# Sixteen bilinear covariants, their P, C, T signs, and the mass terms of the four-band model of Bi₂Se₃

## 1. Premises and conventions

- Metric $g=\mathrm{diag}(+,-,-,-)$; $\{\gamma^\mu,\gamma^\nu\}=2g^{\mu\nu}$; $\hbar=c=1$ up to section 7.
- Dirac representation, with $\tau_i$ acting on the block index and $\sigma_i$ inside a block:
$$\gamma^0=\tau_z,\qquad \gamma^i=i\tau_y\sigma_i .$$
- $\gamma_5=i\gamma^0\gamma^1\gamma^2\gamma^3=\tau_x$ and $\sigma^{\mu\nu}=\tfrac i2[\gamma^\mu,\gamma^\nu]$. Hence $\gamma_5^2=1$ and $\gamma_5$ anticommutes with every $\gamma^\mu$.
- $\eta_0=+1$, $\eta_1=\eta_2=\eta_3=-1$. An index carried by $\eta$ is not summed unless a derivative $\partial_\mu$ also carries it.
- $\psi$ is a free Dirac field with equal-time rule $\{\psi_a(\mathbf x),\psi_b^\dagger(\mathbf y)\}=\delta_{ab}\,\delta^3(\mathbf x-\mathbf y)$, and $\bar\psi=\psi^\dagger\gamma^0$. A momentum cutoff makes $\delta^3(0)$ finite.

The bilinear of a matrix $\Gamma$ is defined with antisymmetrised order:
$$B_\Gamma=\tfrac12\,\Gamma_{ab}\,[\bar\psi_a,\psi_b].$$
Since $\bar\psi_a\psi_b=\tfrac12[\bar\psi_a,\psi_b]+\tfrac12\{\bar\psi_a,\psi_b\}$,
$$\bar\psi\Gamma\psi=B_\Gamma+\tfrac12\,\delta^3(0)\,\mathrm{tr}(\Gamma\gamma^0).$$
The two forms differ by a number, not by an operator.

## 2. The basis

Take the sixteen matrices
$$1,\quad \gamma^\mu,\quad \sigma^{\mu\nu}\ (\mu<\nu),\quad \gamma^\mu\gamma_5,\quad i\gamma_5 ,$$
and call them $\Gamma_A$. Their bilinears are $S$, $V^\mu$, $T^{\mu\nu}$, $A^\mu$, $P$.

**Subsets.** For $\mu\neq\nu$, $\sigma^{\mu\nu}=i\gamma^\mu\gamma^\nu$. In $\gamma^\mu\gamma_5$ the factor $\gamma^\mu$ squares away and leaves the other three gammas. So each $\Gamma_A$ is a phase times the product of the gammas in one subset of $\{0,1,2,3\}$. Subsets of size 0, 1, 2, 3, 4 number $1+4+6+4+1=16$, and each occurs once.

**Traces.** Let $X$ be the product over a nonempty subset.

- Even size: $\gamma^\mu$ with $\mu$ in the subset commutes with itself and anticommutes with an odd number of other factors, so it anticommutes with $X$.
- Odd size: $\gamma_5$ anticommutes with $X$.

If $Y$ is invertible and $YX=-XY$, then $\mathrm{tr}X=\mathrm{tr}(YXY^{-1})=-\mathrm{tr}X$, so $\mathrm{tr}X=0$.

**Orthogonality.** The product of two different $\Gamma_A$ is a phase times the product over the symmetric difference of their subsets, which is nonempty. Its trace vanishes. Therefore
$$\mathrm{tr}(\Gamma_A\Gamma_B)=4s_A\delta_{AB},\qquad \Gamma_A^2=s_A .$$
The squares follow from the anticommutators:

- $1$: $s=+1$.
- $\gamma^\mu$: $s=g^{\mu\mu}=\eta_\mu$.
- $\sigma^{\mu\nu}$: $(i\gamma^\mu\gamma^\nu)^2=+(\gamma^\mu)^2(\gamma^\nu)^2$, so $s=\eta_\mu\eta_\nu$.
- $\gamma^\mu\gamma_5$: $\gamma^\mu\gamma_5\gamma^\mu\gamma_5=-(\gamma^\mu)^2$, so $s=-\eta_\mu$.
- $i\gamma_5$: $s=-1$.

Taking the trace of $\sum_Ac_A\Gamma_A=0$ with $\Gamma_B$ gives $c_B=0$. Sixteen independent matrices span the sixteen-dimensional space of $4\times4$ matrices, and
$$M=\tfrac14\sum_A s_A\,\mathrm{tr}(\Gamma_AM)\,\Gamma_A .$$
In particular $\mathrm{tr}(\Gamma_A\gamma^0)$ vanishes except for $\Gamma_A=\gamma^0$. The ordering constant of section 1 thus enters $V^0$ alone.

**Hermiticity.** From $\gamma^0\gamma^{\mu\dagger}\gamma^0=\gamma^\mu$ and $\gamma_5^\dagger=\gamma_5$ one finds $\gamma^0\Gamma_A^\dagger\gamma^0=\Gamma_A$ for all sixteen. For example, $\gamma^0(\gamma^\mu\gamma_5)^\dagger\gamma^0=-\gamma_5\gamma^\mu=\gamma^\mu\gamma_5$. Hence $W_A=\gamma^0\Gamma_A$ is Hermitian.

## 3. Proper Lorentz transformations

For $\alpha\neq\beta$ use $[\gamma^\alpha\gamma^\beta,\gamma^\mu]=\gamma^\alpha\{\gamma^\beta,\gamma^\mu\}-\{\gamma^\alpha,\gamma^\mu\}\gamma^\beta$:
$$[\sigma^{\alpha\beta},\gamma^\mu]=2i\,(g^{\beta\mu}\gamma^\alpha-g^{\alpha\mu}\gamma^\beta).$$
Let $\omega_{\alpha\beta}=-\omega_{\beta\alpha}$ be real and $D(s)=\exp(-\tfrac{i}{4}s\,\omega_{\alpha\beta}\sigma^{\alpha\beta})$. Then
$$\frac{d}{ds}\,D^{-1}\gamma^\mu D=\tfrac i4\,\omega_{\alpha\beta}D^{-1}[\sigma^{\alpha\beta},\gamma^\mu]D=\omega^\mu{}_\nu\,D^{-1}\gamma^\nu D .$$
The solution at $s=1$ is
$$D^{-1}\gamma^\mu D=\Lambda^\mu{}_\nu\gamma^\nu,\qquad \Lambda=e^{\omega}.$$
Because $\gamma^0\sigma^{\alpha\beta\dagger}\gamma^0=\sigma^{\alpha\beta}$, we have $\gamma^0D^\dagger\gamma^0=D^{-1}$. With $\psi'(x')=D\psi(x)$ and $x'=\Lambda x$ this gives $\bar\psi'(x')=\bar\psi(x)D^{-1}$, so $\Gamma$ is replaced by $D^{-1}\Gamma D$. Also $[\sigma^{\alpha\beta},\gamma_5]=0$, so $D^{-1}\gamma_5D=\gamma_5$. Consequences:

- $S$ and $P$ are invariant.
- $V^\mu$ and $A^\mu$ transform with one factor $\Lambda$.
- $T^{\mu\nu}$ transforms with two factors $\Lambda$.

The discrete operations separate $S$ from $P$ and $V$ from $A$.

## 4. Parity

Premise: a unitary operator $\mathcal P$ acts as
$$\mathcal P\psi(t,\mathbf x)\mathcal P^{-1}=\gamma^0\psi(t,-\mathbf x).$$
It preserves the Dirac equation. With $\mathbf x'=-\mathbf x$ and $\gamma^0\gamma^\mu\gamma^0=\eta_\mu\gamma^\mu$,
$$(i\gamma^\mu\partial_\mu-m)\gamma^0\psi(t,\mathbf x')=\gamma^0(i\eta_\mu\gamma^\mu\partial_\mu-m)\psi(t,\mathbf x')=\gamma^0(i\gamma^\mu\partial'_\mu-m)\psi(t,\mathbf x')=0 .$$
The adjoint becomes $\bar\psi\gamma^0$, so $\Gamma\to\gamma^0\Gamma\gamma^0$ and the field point moves to $(t,-\mathbf x)$. Since $\gamma^0\gamma_5\gamma^0=-\gamma_5$,
$$S\to S,\quad V^\mu\to\eta_\mu V^\mu,\quad T^{\mu\nu}\to\eta_\mu\eta_\nu T^{\mu\nu},\quad A^\mu\to-\eta_\mu A^\mu,\quad P\to-P .$$

## 5. Time reversal

Premise: an antiunitary operator $\mathcal T$ acts as
$$\mathcal T\psi(t,\mathbf x)\mathcal T^{-1}=U\psi(-t,\mathbf x),\qquad U=\gamma^1\gamma^3=i\sigma_y .$$
$U$ is real and unitary. In this representation $\gamma^0,\gamma^1,\gamma^3$ are real and $\gamma^2$ is imaginary. $U$ commutes with $\gamma^0,\gamma^2$ and anticommutes with $\gamma^1,\gamma^3$. Together,
$$U^{-1}\gamma^{\mu*}U=\eta_\mu\gamma^\mu .$$
The Dirac equation is preserved. With $t'=-t$, conjugation by $\mathcal T$ yields
$$(-i\gamma^{\mu*}\partial_\mu-m)U\psi(t',\mathbf x)=U(-i\eta_\mu\gamma^\mu\partial_\mu-m)\psi(t',\mathbf x)=U(i\gamma^\mu\partial'_\mu-m)\psi(t',\mathbf x)=0 ,$$
because $-\eta_\mu\partial_\mu=\partial'_\mu$ for each $\mu$.

For the adjoint, $\mathcal T\bar\psi\mathcal T^{-1}=\psi^\dagger U^\dagger\gamma^0=\bar\psi U^{-1}$. An antiunitary operator conjugates the numerical matrix between the fields, so
$$\Gamma\to U^{-1}\Gamma^*U .$$
This map preserves products and conjugates coefficients. For $\gamma_5$ the prefactor $i$ gives $-1$ and the three spatial gammas give $(-1)^3$; so $\gamma_5\to\gamma_5$ and $i\gamma_5\to-i\gamma_5$. The $i$ in $\sigma^{\mu\nu}$ also gives a minus sign. At the point $(-t,\mathbf x)$:
$$S\to S,\quad V^\mu\to\eta_\mu V^\mu,\quad T^{\mu\nu}\to-\eta_\mu\eta_\nu T^{\mu\nu},\quad A^\mu\to\eta_\mu A^\mu,\quad P\to-P .$$

## 6. Charge conjugation

Premise: a unitary operator $\mathcal C$ acts as
$$\mathcal C\psi\,\mathcal C^{-1}=C\bar\psi^{T},\qquad C=i\gamma^2\gamma^0 .$$
$C$ is real with $C^2=-1$ and $C^{-1}=C^\dagger=C^T=-C$. Here $\gamma^0,\gamma^2$ are symmetric and anticommute with $C$, while $\gamma^1,\gamma^3$ are antisymmetric and commute with $C$. Hence
$$C^{-1}\gamma^\mu C=-\gamma^{\mu T}.$$
The transposed adjoint equation is $(i\gamma^{\mu T}\partial_\mu+m)\bar\psi^T=0$. Multiplication by $C$ turns it into $(-i\gamma^\mu\partial_\mu+m)C\bar\psi^T=0$, which is the Dirac equation for $C\bar\psi^T$.

The adjoint transforms as
$$\mathcal C\bar\psi\,\mathcal C^{-1}=\psi^T\gamma^0C^\dagger\gamma^0=\psi^TC=-\psi^TC^{-1}.$$
Insert both into $B_\Gamma$:
$$\mathcal CB_\Gamma\mathcal C^{-1}=-\tfrac12\,(C^{-1}\Gamma C)_{cd}\,[\psi_c,\bar\psi_d]=+\tfrac12\,(C^{-1}\Gamma C)_{cd}\,[\bar\psi_d,\psi_c].$$
The second sign comes from exchanging the two fields. The result is
$$\Gamma\to\Gamma^c=(C^{-1}\Gamma C)^T,\qquad (\Gamma\Delta)^c=\Delta^c\Gamma^c,\qquad(\gamma^\mu)^c=-\gamma^\mu .$$
Order is reversed, and each gamma brings a minus sign.

- $1^c=1$.
- $(\gamma^\mu\gamma^\nu)^c=\gamma^\nu\gamma^\mu$, so $(\sigma^{\mu\nu})^c=-\sigma^{\mu\nu}$.
- $\gamma_5^c=i\gamma^3\gamma^2\gamma^1\gamma^0=\gamma_5$, since reversing four anticommuting factors takes six exchanges.
- $(\gamma^\mu\gamma_5)^c=-\gamma_5\gamma^\mu=\gamma^\mu\gamma_5$.

Thus $S,V,T,A,P$ carry the signs $+,-,-,+,+$.

A constant phase in any of the three field rules cancels between $\psi$ and $\bar\psi$, so the signs do not depend on it.

## 7. Result

| Bilinear | $\Gamma$ | Number | P | C | T | Product |
|---|---|---|---|---|---|---|
| $S$ | $1$ | 1 | $+$ | $+$ | $+$ | $+$ |
| $V^\mu$ | $\gamma^\mu$ | 4 | $\eta_\mu$ | $-$ | $\eta_\mu$ | $-$ |
| $T^{\mu\nu}$ | $\sigma^{\mu\nu}$ | 6 | $\eta_\mu\eta_\nu$ | $-$ | $-\eta_\mu\eta_\nu$ | $+$ |
| $A^\mu$ | $\gamma^\mu\gamma_5$ | 4 | $-\eta_\mu$ | $+$ | $\eta_\mu$ | $-$ |
| $P$ | $i\gamma_5$ | 1 | $-$ | $+$ | $-$ | $+$ |

The last column equals $(-1)^n$ with $n$ the number of Lorentz indices.

## 8. Translation to the four-band model

Premises of the model used for Bi₂Se₃:

- At the zone centre there are two Kramers doublets of opposite parity. $\tau_z=\pm1$ labels parity and $\sigma_z$ labels the members of a doublet.
- Inversion acts as $\tau_z$, time reversal as $i\sigma_yK$, where $K$ is complex conjugation. Both reverse $\mathbf k$.
- The part linear in $\mathbf k$ is
$$H_0=\sum_i q_i\alpha_i,\qquad \alpha_i=\gamma^0\gamma^i=\tau_x\sigma_i,\qquad q_i=\hbar v_ik_i,\quad v_i>0 .$$

The velocities $v_i$ replace $c$ and may differ. The matrices of inversion and time reversal are $\gamma^0$ and $U$, so the P and T columns apply unchanged. $\mathcal C$ is the particle-hole map of the envelope field; it is an additional condition on the model.

A term $\bar\psi\Gamma_A\psi=\psi^\dagger W_A\psi$ puts $W_A=\gamma^0\Gamma_A$ into the Hamiltonian:

| Bilinear | $W_A$ | P | C | T |
|---|---|---|---|---|
| $S$ | $\tau_z$ | $+$ | $+$ | $+$ |
| $V^0$ | $1$ | $+$ | $-$ | $+$ |
| $V^i$ | $\tau_x\sigma_i$ | $-$ | $-$ | $-$ |
| $T^{0i}$ | $-\tau_y\sigma_i$ | $-$ | $-$ | $+$ |
| $T^{ij}$ | $\epsilon_{ijk}\tau_z\sigma_k$ | $+$ | $-$ | $-$ |
| $A^0$ | $\tau_x$ | $-$ | $+$ | $+$ |
| $A^i$ | $\sigma_i$ | $+$ | $+$ | $-$ |
| $P$ | $-\tau_y$ | $-$ | $+$ | $-$ |

**Dependence on $\mathbf k$.** Consider $\sum_{\mathbf k}f(\mathbf k)\,\psi^\dagger_{\mathbf k}W_A\psi_{\mathbf k}$ with real $f$. Write $\psi(\mathbf x)$ as a sum of $e^{i\mathbf k\cdot\mathbf x}\psi_{\mathbf k}$. Inversion sends $\mathbf x\to-\mathbf x$, $\mathcal T$ conjugates the exponential, and $\mathcal C$ exchanges $\psi$ with $\psi^\dagger$, whose exponential is conjugate. Each operation therefore maps $\mathbf k\to-\mathbf k$. After relabelling the sum, invariance under an operation with sign $\zeta_A$ requires
$$f(-\mathbf k)=\zeta_A f(\mathbf k).$$
Up to the ordering constant this holds for all three operations.

- With P and T imposed, the two signs must agree. $S$ and $V^0$ are allowed with even $f$; $V^i$ and $P$ with odd $f$. The other ten matrices are forbidden at every $\mathbf k$.
- With C imposed as well, $S$ with even $f$ and $V^i$ with odd $f$ remain.

At $\mathbf k=0$ an odd $f$ vanishes. P and T then leave $\tau_z$ and the energy shift $1$; C removes the shift.

## 9. Allowed mass terms

Definition: a mass term is a constant Hermitian $W$ that anticommutes with $\alpha_1,\alpha_2,\alpha_3$.

Expand $W=\sum_Aw_AW_A$ with real $w_A$. Each $W_A$ either commutes or anticommutes with each $\alpha_i=\tau_x\sigma_i$. In $\{W,\alpha_i\}$ the commuting ones survive:
$$\{W,\alpha_i\}=2\sum_{A:\,[W_A,\alpha_i]=0}w_A\,W_A\alpha_i=0 .$$
As $\alpha_i$ is invertible, the matrices $W_A\alpha_i$ are independent, and every $w_A$ in this sum vanishes. So each surviving $W_A$ anticommutes with all three $\alpha_i$.

- If $W_A$ contains $\sigma_k$, that factor commutes with $\sigma_k$ and anticommutes with the other two. The overall sign changes with $i$, so $W_A$ is excluded.
- If $W_A$ contains no $\sigma_k$, its $\tau$ factor must anticommute with $\tau_x$. This leaves $\tau_z$ and $\tau_y$.

Hence
$$W=m\,\tau_z-m_5\,\tau_y ,$$
the scalar and the pseudoscalar mass. The $\alpha_i$ anticommute among themselves and so do $\tau_y,\tau_z$, so
$$(H_0+W)^2=\mathbf q^2+m^2+m_5^2,\qquad E=\pm\sqrt{\mathbf q^2+m^2+m_5^2}.$$
The trace of $H_0+W$ is zero, so for $E\neq0$ each sign occurs twice. The smallest gap lies at $\mathbf q=0$:
$$E_g=2\sqrt{m^2+m_5^2}.$$

Symmetry selects as follows:

- P alone reverses $m_5$ and forces $m_5=0$.
- T alone does the same.
- C leaves both $m$ and $m_5$ free.
- The product PT also leaves both free. A nonzero $m_5$ requires that P and T are both broken.

With P or T intact, the mass term is $m\tau_z$ and $E_g=2\lvert m\rvert$. The gap fixes $\lvert m\rvert$ and leaves the sign of $m$ open.

**Contrast with $A^0$.** Add $b\,\tau_x$ to $H_0+m\tau_z$. It breaks P, keeps T and commutes with every $\alpha_i$, so it is not a mass. Since $\tau_x(\mathbf q\cdot\boldsymbol\sigma+b)$ anticommutes with $\tau_z$,
$$H^2=(\mathbf q\cdot\boldsymbol\sigma+b)^2+m^2,\qquad E=\pm\sqrt{m^2+(b\pm\lvert\mathbf q\rvert)^2}$$
with independent signs. At $\mathbf q=0$ the splitting is $2\sqrt{m^2+b^2}$, the same as for a pseudoscalar mass of equal strength. The minimum lies at $\lvert\mathbf q\rvert=\lvert b\rvert$ and equals $2\lvert m\rvert$.

## 10. Numerical illustration

The compiled band gap of Bi₂Se₃ is 0.3 eV (Sudong Park 2016). Identify it with the minimum gap of the model, with constant $m$ and no $\mathbf k$-dependent energy shift. P and T intact give $m_5=0$ and
$$\lvert m\rvert=\frac{E_g}{2}=0.150\ \text{eV}.$$
Now add one symmetry-breaking term of assumed strength 0.05 eV, keeping $m$ fixed:

| Added term | Broken | Splitting at $\mathbf k=0$ (eV) | Minimum gap (eV) |
|---|---|---|---|
| none | none | 0.300 | 0.300 |
| $P$: $-\tau_y$ | P and T | 0.316 | 0.316 |
| $A^0$: $\tau_x$ | P | 0.316 | 0.300 |

The pseudoscalar mass raises the model's minimum gap by 16.2 meV. The $A^0$ term of the same strength leaves that minimum unchanged and moves it to $\lvert\mathbf q\rvert=0.05$ eV.

The two $A^0$ branches have their minima on either side of $q=0$, at the same energy as the minimum without an added term. Plotted are the positive energies against the signed component $q$ of $\mathbf q$ along a fixed direction, for $\lvert m\rvert=0.150$ eV and an added term of strength 0.05 eV; the negative energies are their mirror images. The pseudoscalar mass instead keeps the minimum at $q=0$ and raises it to the energy at which the $A^0$ branches cross.

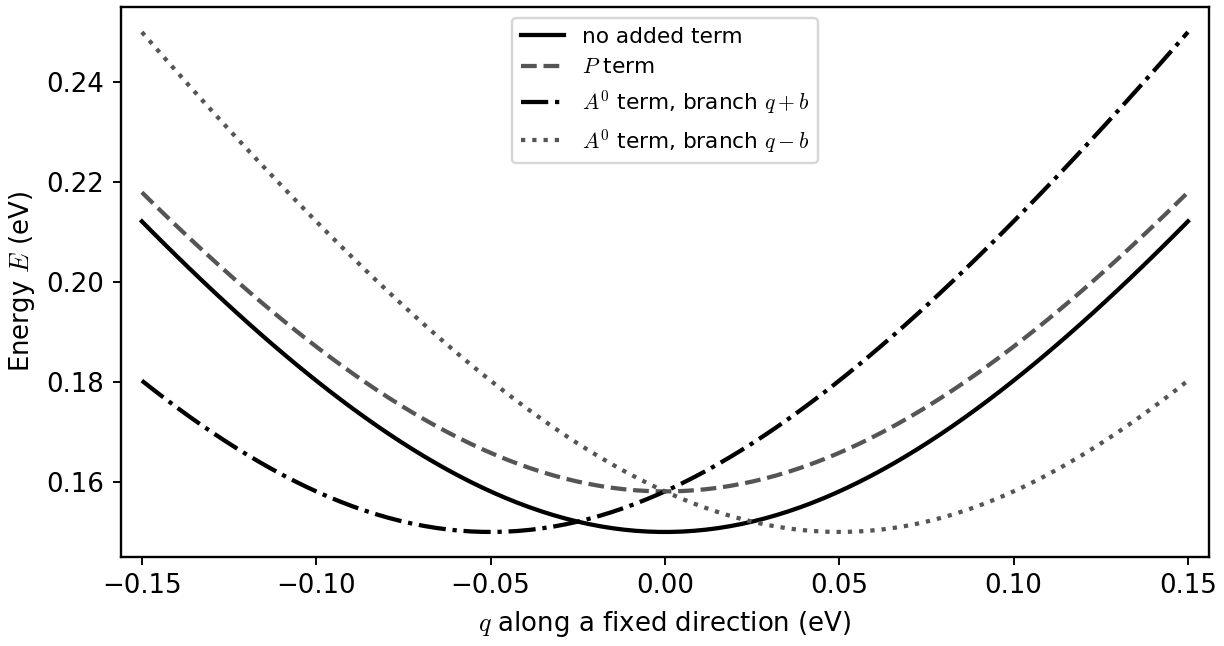

